\section{Preisach density from reversal curves and the response of a fatigued capacitor}

\subsection{Model and conventions}

A fatigued film of lead zirconate titanate between platinum electrodes is represented by a model capacitor made of two-state units, called hysterons. A hysteron has output $+1$ (up) or $-1$ (down). It goes up when the rising field $E$ reaches its up field $a$, and it goes down when the falling field reaches its down field $b$, with $a\ge b$. Between these events it keeps its output. The response does not depend on the rate of the field, and the hysterons do not act on one another.

The density $\mu(a,b)\ge 0$ states how much polarization belongs to each pair of switching fields. With $S_+$ the set of hysterons that are up and $S_-$ the set that are down, the switching part of the polarization is
\begin{equation}
P=\iint_{S_+}\mu\,da\,db-\iint_{S_-}\mu\,da\,db .
\label{eq:P}
\end{equation}
In positive saturation all hysterons are up and $P=P_{\mathrm s}$, the integral of $\mu$ over the half-plane $a\ge b$. In negative saturation $P=-P_{\mathrm s}$.

Fatigue is represented by a change of $\mu$. A hysteron may be frozen, so that its output no longer changes; it then adds a constant, which is left out of $P$. A hysteron may also keep switching at displaced fields $a$ and $b$.

\subsection{The density from first-order reversal curves}

A first-order reversal curve starts in positive saturation. The field is lowered to the reversal field $E_{\mathrm r}$ and then raised to $E\ge E_{\mathrm r}$, where $P(E_{\mathrm r},E)$ is read. The first step brings down all hysterons with $b\ge E_{\mathrm r}$. The second brings up again those with $a\le E$. The hysterons that remain down have $a>E$ and $b\ge E_{\mathrm r}$, so that
\begin{equation}
P(E_{\mathrm r},E)=P_{\mathrm s}-2\int_E^\infty da\int_{E_{\mathrm r}}^{a}db\;\mu(a,b).
\label{eq:forc}
\end{equation}
The factor 2 arises because a hysteron that goes from up to down leaves the first integral of Eq.~\eqref{eq:P} and enters the second. Differentiation with respect to $E$ gives $2\int_{E_{\mathrm r}}^{E}\mu(E,b)\,db$. Differentiation of this with respect to $E_{\mathrm r}$ gives $-2\mu(E,E_{\mathrm r})$ where $\mu$ is continuous. Hence
\begin{equation}
\mu(E,E_{\mathrm r})=-\frac12\,\frac{\partial^2P(E_{\mathrm r},E)}{\partial E_{\mathrm r}\,\partial E}.
\label{eq:mu}
\end{equation}
The first argument of $\mu$ is the up field and the second the down field. A reversible polarization that depends on $E$ alone drops out of the mixed derivative.

Readings at separate fields give the density integrated over a cell. For $E_{\mathrm r}<E_{\mathrm r}'\le E<E'$, integration of Eq.~\eqref{eq:mu} yields
\begin{equation}
\begin{aligned}
\int_E^{E'}\!da\int_{E_{\mathrm r}}^{E_{\mathrm r}'}\!db\;\mu
=-\tfrac12\big[&P(E_{\mathrm r}',E')-P(E_{\mathrm r}',E)\\
&-P(E_{\mathrm r},E')+P(E_{\mathrm r},E)\big].
\end{aligned}
\label{eq:cell}
\end{equation}

\subsection{Wiping-out and congruency}

\paragraph{Wiping-out.} Let the field pass a minimum $n_0$, rise to $m$, fall to $n\ge n_0$, and then rise to $M\ge m$. Compare this with a direct rise from $n_0$ to $M$. Hysterons with $a\le M$ are up at the end of both paths. Hysterons with $a>M$ are not switched up by either path. Those among them with $b\ge n$ were already brought down at $n_0$, because $n\ge n_0$, so the minimum $n$ changes none of them. Both paths therefore end in the same state, and the pair $(m,n)$ has been erased. Exchange of up and down gives the same statement for an excursion during a falling field.

\paragraph{Congruency.} Let the field visit $E_2$ and then cycle between $E_1$ and $E_2$, with $E_1<E_2$. Hysterons with $a>E_2$ cannot go up in the cycle. Hysterons with $a\le E_2$ and $b<E_1$ went up at the first visit to $E_2$ and stay up. The hysterons that switch in each cycle have $b\ge E_1$ and $a\le E_2$. The loop height, meaning the difference of $P$ between its two ends, is
\begin{equation}
H(E_1,E_2)=2\int_{E_1}^{E_2}da\int_{E_1}^{a}db\;\mu(a,b).
\label{eq:H}
\end{equation}
On the rising branch $P(E)-P(E_1)=H(E_1,E)$, and on the falling branch $P(E_2)-P(E)=H(E,E_2)$. Neither expression contains the earlier history. Minor loops between the same two fields are thus congruent: they differ by a vertical displacement.

Subtraction of two values of Eq.~\eqref{eq:forc} gives
\begin{equation}
P(E_1,E_2)-P(E_1,E_1)=H(E_1,E_2).
\label{eq:rise}
\end{equation}
The rise of a first-order reversal curve is the height of every minor loop between the same fields.

\subsection{The question}

A model capacitor is cycled between $-E_0$ and $E_0$. One property of its density, or one condition of the drive, is changed while all else is kept. Does the loop height $H$ rise or fall, and by how much?

The density is taken as a product of two equal peaks, one in the up field and one in the down field:
\begin{equation}
\mu(a,b)=\frac{P_{\mathrm s}}{w^2}\,
f\!\left(\frac{a-E_{\mathrm c}-E_{\mathrm b}}{w}\right)
f\!\left(\frac{b+E_{\mathrm c}-E_{\mathrm b}}{w}\right),
\label{eq:model}
\end{equation}
with $f(u)=\tfrac34(1-u^2)$ for $|u|<1$ and zero elsewhere. Here $E_{\mathrm c}$ is the mean coercive field, $E_{\mathrm b}$ the internal bias, which moves both switching fields upwards, and $w$ the half-width of each peak. The condition $w<E_{\mathrm c}$ keeps all up fields above all down fields.

The assumed parameters are $P_{\mathrm s}=0.2$ C/m$^2$, $E_{\mathrm c}=7$ V/$\mu$m, $E_{\mathrm b}=1$ V/$\mu$m and $w=4$ V/$\mu$m. The drive amplitude is $E_0=9$ V/$\mu$m. All numerical results below belong to this model.

The share of a peak that lies below $u$ is, for $|u|\le1$,
\begin{equation}
F(u)=\int_{-1}^{u}f(t)\,dt=\frac{2+3u-u^3}{4},\qquad 1-F(u)=F(-u).
\label{eq:F}
\end{equation}
The loop collects up fields below $E_0$ and down fields above $-E_0$. Equation~\eqref{eq:H} therefore becomes
\begin{equation}
H=2P_{\mathrm s}F(p)F(q),\quad
p=\frac{E_0-E_{\mathrm c}-E_{\mathrm b}}{w},\quad
q=\frac{E_0-E_{\mathrm c}+E_{\mathrm b}}{w}.
\label{eq:Hpq}
\end{equation}
The factor $F(p)$ is the share that the positive end of the drive can switch up, and $F(q)$ is the share that the negative end can switch down. Before any change $p=0.250$, $q=0.750$ and $H=0.262$ C/m$^2$.

\subsection{Answers by reasoning}

\paragraph{Freezing at all switching fields alike.} A fraction of the hysterons is frozen, the same fraction at every $(a,b)$. The density keeps its shape and loses height, so $H$ falls by that fraction.

\paragraph{Freezing at high up fields.} The same amount of polarization is frozen, but all of it at $a>E_0$. These hysterons did not take part in the loop, so $H$ stays as it was, although $P_{\mathrm s}$ falls.

\paragraph{Stronger internal bias.} A larger $E_{\mathrm b}>0$ moves up fields out of reach of the positive end and brings down fields into reach of the negative end. The two effects compete. Since $p<q$, the loss occurs in the factor that is already the smaller one, and a given step weighs more there. $H$ should fall. Equation~\eqref{eq:Hpq} is unchanged when $E_{\mathrm b}$ changes sign, because $p$ and $q$ change places; a bias of the opposite sign and equal size gives the same height.

\paragraph{Higher coercive field.} A larger $E_{\mathrm c}$ moves both peaks away from the region that the drive reaches, so both factors and $H$ fall. Since $H$ depends on the difference $E_0-E_{\mathrm c}$, an equal increase of $E_0$ restores it.

\paragraph{Wider peaks.} A larger $w$ brings $p$ and $q$ closer to zero and both factors closer to $\tfrac12$. If $E_0>E_{\mathrm c}+|E_{\mathrm b}|$, both factors exceed $\tfrac12$ and $H$ falls. If $E_0<E_{\mathrm c}-|E_{\mathrm b}|$, both lie below $\tfrac12$ and $H$ rises. The same change of the film has opposite signs for a strong and a weak drive.

\paragraph{Another history.} By congruency, a different earlier saturation displaces the loop and leaves its height as it was. By wiping-out, a smaller excursion inserted into a rise leaves no trace once the field has passed its extremes.

\subsection{Answers by calculation}

For small steps the logarithm of Eq.~\eqref{eq:Hpq} is differentiated. With
\begin{equation}
h(u)=\frac{f(u)}{F(u)}=\frac{3(1-u)}{(1+u)(2-u)}
\label{eq:h}
\end{equation}
the relative change of the height to first order is
\begin{equation}
\begin{aligned}
\frac{\delta H}{H}={}&\frac{\delta P_{\mathrm s}}{P_{\mathrm s}}
-\frac{h(p)-h(q)}{w}\,\delta E_{\mathrm b}
-\frac{h(p)+h(q)}{w}\,\delta E_{\mathrm c}\\
&-\frac{p\,h(p)+q\,h(q)}{w}\,\delta w .
\end{aligned}
\label{eq:lin}
\end{equation}
The sign of the bias term follows from
\begin{equation}
\frac{h'(u)}{h(u)}=\frac{1}{2-u}-\frac{2}{1-u^2}<0\qquad(-1<u<1),
\label{eq:mono}
\end{equation}
where the first fraction is below 1 and the second is at least 2. So $h$ decreases, $h(p)>h(q)$ for $p<q$, and a stronger positive bias lowers $H$. This confirms the argument about the smaller factor.

The table compares Eq.~\eqref{eq:lin} with the full change from Eq.~\eqref{eq:Hpq}. The last row uses a weak drive between $-E_{\mathrm w}$ and $E_{\mathrm w}$ with $E_{\mathrm w}=5.5$ V/$\mu$m, for which the height before the change is 0.0150 C/m$^2$. Field steps are in V/$\mu$m.

\begin{center}
\begin{tabular}{lccc}
Change & First order (\%) & Full (\%) & New $H$ (C/m$^2$)\\
\hline
Fraction 0.2 frozen, all fields alike & −20.0 & −20.0 & 0.209\\
$E_{\mathrm b}$ raised by 0.5 & −8.57 & −10.3 & 0.235\\
$E_{\mathrm c}$ raised by 0.5 & −17.1 & −17.7 & 0.215\\
$w$ raised by 1 & −12.9 & −11.3 & 0.232\\
$w$ raised by 1, weak drive & 83.1 & 77.0 & 0.0266\\
\end{tabular}
\end{center}

The signs are those found by reasoning. The two middle columns differ by terms of second and higher order in the step.

The loop height $H$ from Eq.~\eqref{eq:Hpq} is plotted against the drive amplitude for $w=4$ V/$\mu$m and for $w=5$ V/$\mu$m, with $P_{\mathrm s}=0.2$ C/m$^2$, $E_{\mathrm c}=7$ V/$\mu$m and $E_{\mathrm b}=1$ V/$\mu$m held fixed. The curves cross between the two marked amplitudes of the table, $E_{\mathrm w}$ and $E_0$: wider peaks raise the height below the crossing and lower it above.

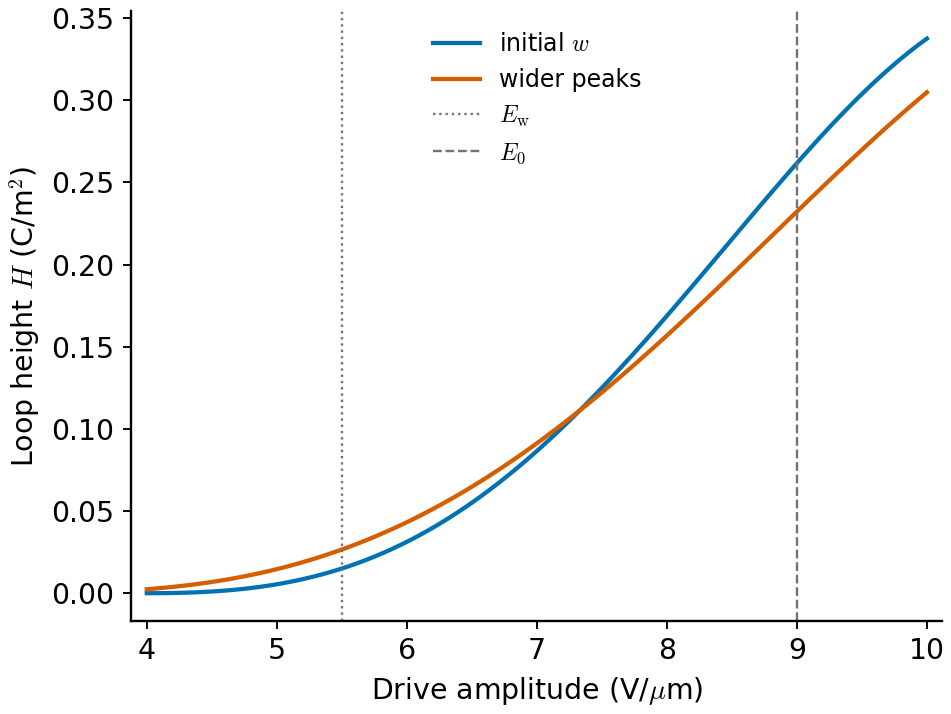

\paragraph{Removing the bias.} The bias term vanishes at $E_{\mathrm b}=0$, where $p=q$, and $H$ falls on either side. Removal of the bias raises the height by 8.82\%, to 0.285 C/m$^2$. A constant field $E_{\mathrm b}$ added to both ends of the drive does the same, because it restores equal distances to the two peaks.

\paragraph{Freezing out of reach.} The hysterons with $a>E_0$ hold the fraction $1-F(p)=0.316$ of $P_{\mathrm s}$. This exceeds the frozen fraction 0.2, so the whole loss can be placed there. The density at $a>E_0$ then falls by 63.2\% if it is scaled by a common factor, while $H$ does not change. Two capacitors with the same loss of $P_{\mathrm s}$ can thus respond to the same drive with a change of −20.0\% or with none.

\paragraph{Displacement by history.} Consider the weak drive after positive and after negative saturation. The hysterons that differ have $a>E_{\mathrm w}$ and $b<-E_{\mathrm w}$, since the drive switches them in neither direction. The loop after positive saturation lies higher by
\begin{equation}
D=2P_{\mathrm s}\,[1-F(p_{\mathrm w})]\,[1-F(q_{\mathrm w})],
\label{eq:D}
\end{equation}
where $p_{\mathrm w}$ and $q_{\mathrm w}$ are $p$ and $q$ with $E_0$ replaced by $E_{\mathrm w}$. This gives $D=0.215$ C/m$^2$, which is 14.3 times the loop height. The height itself is the same after both saturations.

\paragraph{An erased excursion.} Let the capacitor start in negative saturation and go to $E_0$, to $-E_0$ and back to $E_0$. It ends with $P=P_{\mathrm s}[2F(p)-1]=0.0734$ C/m$^2$. If the last rise is interrupted at $E_{\mathrm w}$ by a return to $-E_{\mathrm w}$, the final value is the same.

\subsection{Telling the changes apart}

The reversal curves separate changes that a single loop height cannot. By Eq.~\eqref{eq:model} the density has its maximum
\begin{equation}
\mu_{\max}=\frac{9P_{\mathrm s}}{16\,w^2}
\quad\text{at}\quad a=E_{\mathrm c}+E_{\mathrm b},\;\; b=-E_{\mathrm c}+E_{\mathrm b}.
\label{eq:peak}
\end{equation}
Freezing at all fields alike lowers the maximum by the frozen fraction and leaves it in place. A bias step moves it by equal amounts in $a$ and $b$. A step of $E_{\mathrm c}$ moves it by opposite amounts. Neither step changes its value. The wider peaks of the table lower it by 36.0\% without moving it, and they leave $P_{\mathrm s}$ unchanged, which distinguishes them from freezing.

The sign of each response follows from where the density gains or loses weight relative to the region $a\le E_2$, $b\ge E_1$. Its size is twice the weight gained or lost there.